\section*{Jamming of silane fragments on rows of 20 sites}

\subsection*{Problem}

Narrow Si(100) terraces are exposed to silane. One side of a dimer row is modelled as a straight line of adsorption sites, each of which holds one fragment. A molecule reacts on two adjacent free sites of the same line,
\begin{equation}
\mathrm{SiH_4(g)} + 2\,{*} \longrightarrow \mathrm{SiH_3}{*} + \mathrm{H}{*},
\end{equation}
where $*$ denotes a free site. The model rests on these premises:
\begin{itemize}
\item All sites are free at time $t=0$.
\item Every free adjacent pair reacts with the same rate constant $k$, whatever its neighbours hold. Both orientations of the fragments are included in $k$.
\item The fragments neither move, nor desorb, nor decompose further.
\item A terrace edge ends the row, and no molecule reacts across it.
\end{itemize}

The data are as follows.

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Value & Status \\
\hline
Silane pressure $p$ & 1 Pa & given \\
Gas temperature $T$ & 300 K & given \\
Mass of a silane molecule $m$ & 32.12 amu & given \\
Sites per row $N$ & 20 & given \\
Fraction of saturation sought $q$ & 0.99 & given \\
Reactive area per free pair $\sigma$ & 0.001 \AA$^2$ & assumed \\
Site density $n_\mathrm{s}$ & 7 nm$^{-2}$ & assumed \\
\hline
\end{tabular}
\end{center}

The reactive area is defined by $k=\sigma J$, where $J$ is the number of molecules that strike the surface per unit area and time. All sites counted in $n_\mathrm{s}$ belong to rows of the kind described. Find:
\begin{enumerate}
\item[(a)] the rate constant $k$;
\item[(b)] the filled fraction at which a very long row saturates, and the time at which it reaches the fraction $q$ of that value;
\item[(c)] the mean filled fraction at which rows of 20 sites saturate, and how far they have come at the time found in (b);
\item[(d)] the silicon deposited per unit area at saturation, and the error made if the long-row result is used for the short rows.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Rate constant.}
For an ideal gas with a Maxwell velocity distribution, the flux onto a surface is
\begin{equation}
J=\frac{p}{\sqrt{2\pi m k_\mathrm{B}T}} .
\end{equation}
With $m$ in kilograms, $p$ in pascals and $k_\mathrm{B}T$ in joules, $J$ comes out in m$^{-2}$\,s$^{-1}$. Converted to square \aa ngstr\"oms, it is 268 \AA$^{-2}$\,s$^{-1}$. Multiplication by $\sigma$ cancels the area and leaves
\begin{equation}
k=\sigma J = 0.268\ \mathrm{s^{-1}} .
\end{equation}
This value rests on the assumed $\sigma$. The saturation coverages below do not contain $k$, because $k$ sets the pace of the reactions and not their relative probabilities.

\paragraph{The end site of a row.}
Picture reaction attempts that arrive at each adjacent pair independently, at rate $k$. An attempt succeeds if both sites are free. Two dimensionless measures of time are convenient:
\begin{equation}
\tau=kt,\qquad s=1-e^{-\tau}.
\end{equation}
The variable $s$ is the probability that a given pair has received at least one attempt. It runs from 0 to 1.

Let $f_L$ be the probability that the end site of a row is still free when $L$ further sites lie beside it on one side. The end site is lost through a reaction with its neighbour, so we need the probability that both are free. Two independent conditions must hold:
\begin{enumerate}
\item No attempt has arrived at this pair. An earlier attempt would have found both sites free and would have filled them. The probability is $e^{-\tau}$.
\item The neighbour has not been filled from its other side, where $L-1$ sites remain. The probability is $f_{L-1}$.
\end{enumerate}
Hence, for $L\ge 1$,
\begin{equation}
\frac{df_L}{d\tau}=-e^{-\tau}f_{L-1}.
\end{equation}
Since $ds=e^{-\tau}d\tau$, this becomes
\begin{equation}
\frac{df_L}{ds}=-f_{L-1},\qquad f_L(0)=1,\qquad f_0=1 .
\end{equation}
A site without a neighbour cannot react, which gives the last condition. Integrating step by step from $L=1$ upwards yields
\begin{equation}
f_L(s)=\sum_{a=0}^{L}\frac{(-s)^a}{a!}.
\end{equation}

\paragraph{A site inside a row.}
Consider a site with $L$ sites to its left and $R$ sites to its right. Until it is filled, the two sides do not influence each other. It is therefore free exactly when neither the left side alone nor the right side alone would have filled it. The two events depend on attempts at different pairs, so their probabilities multiply:
\begin{equation}
P_\mathrm{free}=f_L(s)\,f_R(s).
\end{equation}
This product gives both the long row and the short row.

\paragraph{(b) Very long row.}
For $L\to\infty$ and $R\to\infty$ each sum becomes the exponential series, $f_L\to e^{-s}$. The filled fraction is
\begin{equation}
\theta_\infty(t)=1-e^{-2s}
=1-\exp\!\left[-2\left(1-e^{-kt}\right)\right].
\end{equation}
At long times $s\to1$, and the row saturates at
\begin{equation}
\theta_\infty^\mathrm{sat}=1-e^{-2}=0.865 .
\end{equation}
The remaining fraction $e^{-2}=0.135$ consists of isolated free sites. Two adjacent free sites would still form a reactive pair, so the row would not yet be saturated. Each molecule leaves one SiH$_3$ and one H, hence each species covers half of the filled fraction, namely 0.432.

For the time, solve the coverage equation for $e^{-kt}$ and insert $\theta_\infty=q\,\theta_\infty^\mathrm{sat}$:
\begin{equation}
t_q=-\frac1k\ln\!\left[1+\frac12\ln\!\left(1-q\,\theta_\infty^\mathrm{sat}\right)\right].
\end{equation}
The argument of the outer logarithm is 0.0310. Division of the dimensionless logarithm by $k$ in s$^{-1}$ gives seconds:
\begin{equation}
t_q=12.9\ \mathrm{s}.
\end{equation}

\paragraph{(c) Rows of 20 sites.}
In a row of $N$ sites, a site with $L$ sites to its left has $N-1-L$ to its right. The mean number of free sites is the sum of the single-site probabilities:
\begin{equation}
U_N(s)=\sum_{L=0}^{N-1} f_L(s)\,f_{N-1-L}(s).
\end{equation}
Insert the series for both factors, with summation indices $a$ and $b$. A given pair $(a,b)$ occurs for every $L$ with $a\le L\le N-1-b$, which is $N-a-b$ times. Collect the terms with $a+b=n$ and use
\begin{equation}
\sum_{a+b=n}\frac{1}{a!\,b!}=\frac{2^n}{n!}.
\end{equation}
The result is
\begin{equation}
U_N(s)=\sum_{n=0}^{N-1}(N-n)\frac{(-2s)^n}{n!},
\qquad
\theta_N=1-\frac{U_N}{N}.
\end{equation}
At saturation, $s=1$. For $N=20$ the sum gives
\begin{equation}
U_N(1)=2.98\ \text{free sites per row},\qquad
\theta_N^\mathrm{sat}=0.851.
\end{equation}
The number of free sites is a mean over many rows. In each single row it is even, because $N$ is even and every molecule removes two sites.

The effect of the row ends becomes visible when the sum at $s=1$ is extended to infinity:
\begin{equation}
\sum_{n=0}^{\infty}(N-n)\frac{(-2)^n}{n!}=Ne^{-2}+2e^{-2}.
\end{equation}
The terms added beyond $n=N$ alternate in sign. For $N>2$ their magnitudes decrease, so their total is at most the first of them, $2^{N+1}/(N+1)!$. Within this bound,
\begin{equation}
\theta_N^\mathrm{sat}\simeq 1-\left(1+\frac2N\right)e^{-2}.
\end{equation}
Each end thus adds $e^{-2}=0.135$ free site to the long-row count $Ne^{-2}$. For the present rows the short formula gives 2.977376 free sites and the finite sum gives 2.977376.

Only the shortest rows scatter visibly about the short formula; longer rows follow it as it rises slowly towards the long-row value. The points show $\theta_N^\mathrm{sat}$ from the finite sum at $s=1$ for rows of 2 to 20 sites, the curve shows the short formula, and the horizontal line marks $\theta_\infty^\mathrm{sat}$.

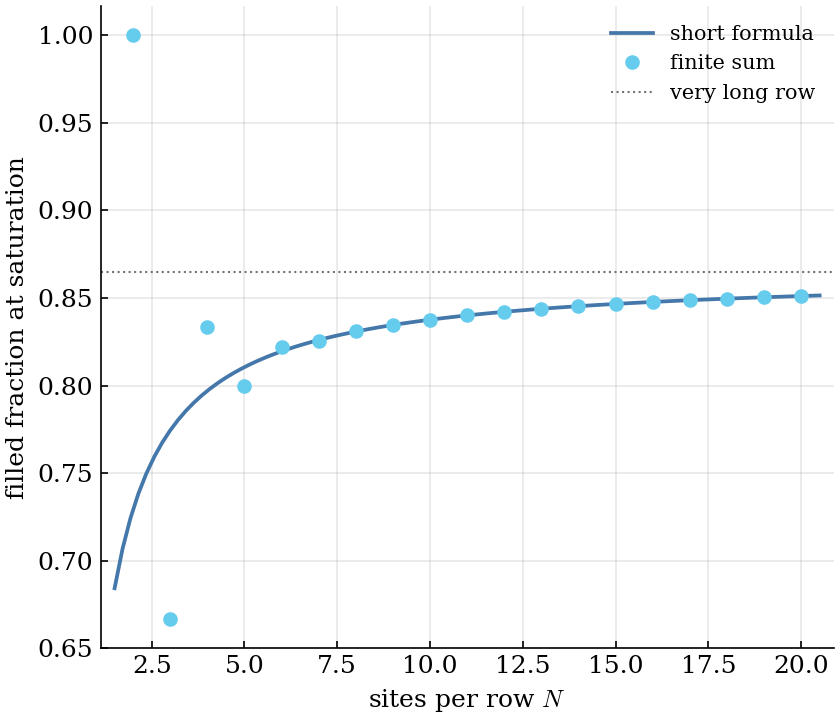

At the time $t_q$ found in (b), the variable $s$ equals 0.969. The finite sum then gives a filled fraction of 0.842, which is 0.989 of the saturation value of the short rows. This lies below $q=0.99$: at that time the short rows are slightly further from their own saturation than the long row is from its own.

\paragraph{Check by the first reaction.}
The saturation value can be obtained without following time. Let $E_N$ be the mean final number of free sites, with $E_0=0$ and $E_1=1$. The first molecule chooses each of the $N-1$ pairs with equal probability and leaves two independent pieces of $i$ and $N-2-i$ sites. Therefore
\begin{equation}
E_N=\frac{2}{N-1}\sum_{i=0}^{N-2}E_i,\qquad N\ge2 .
\end{equation}
The first values are $E_2=0$, $E_3=1$ and $E_4=2/3$. The last one can be seen directly: one of the three possible first positions, the middle one, strands two sites, and the other two positions allow complete filling. Continued to $N=20$, the recursion gives 2.977376 free sites, in agreement with $U_N(1)$.

\paragraph{(d) Deposited silicon.}
One silicon atom arrives for every two filled sites. The areal density of deposited silicon is
\begin{equation}
n_\mathrm{Si}=\frac{n_\mathrm{s}\,\theta_N^\mathrm{sat}}{2}
=2.98\ \mathrm{nm^{-2}} .
\end{equation}
The long-row coverage would give 3.03 nm$^{-2}$. The difference is
\begin{equation}
\Delta n_\mathrm{Si}=\frac{n_\mathrm{s}}{2}
\left(\theta_\infty^\mathrm{sat}-\theta_N^\mathrm{sat}\right)
=0.0474\ \mathrm{nm^{-2}},
\end{equation}
so the long-row result overstates the deposited silicon by 1.59 \%. The densities scale with the assumed $n_\mathrm{s}$, whereas this percentage does not depend on it.

\subsection*{Results}

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Very long row & Row of 20 sites \\
\hline
Filled fraction at saturation & 0.865 & 0.851 \\
Filled fraction at $t_q$ & 0.856 & 0.842 \\
Deposited silicon at saturation & 3.03 nm$^{-2}$ & 2.98 nm$^{-2}$ \\
\hline
\end{tabular}
\end{center}

The model rate constant is $k=0.268$ s$^{-1}$, and $t_q=12.9$ s. Under the stated premises a longer exposure cannot fill the isolated sites, since each of them lacks the free neighbour that the reaction requires.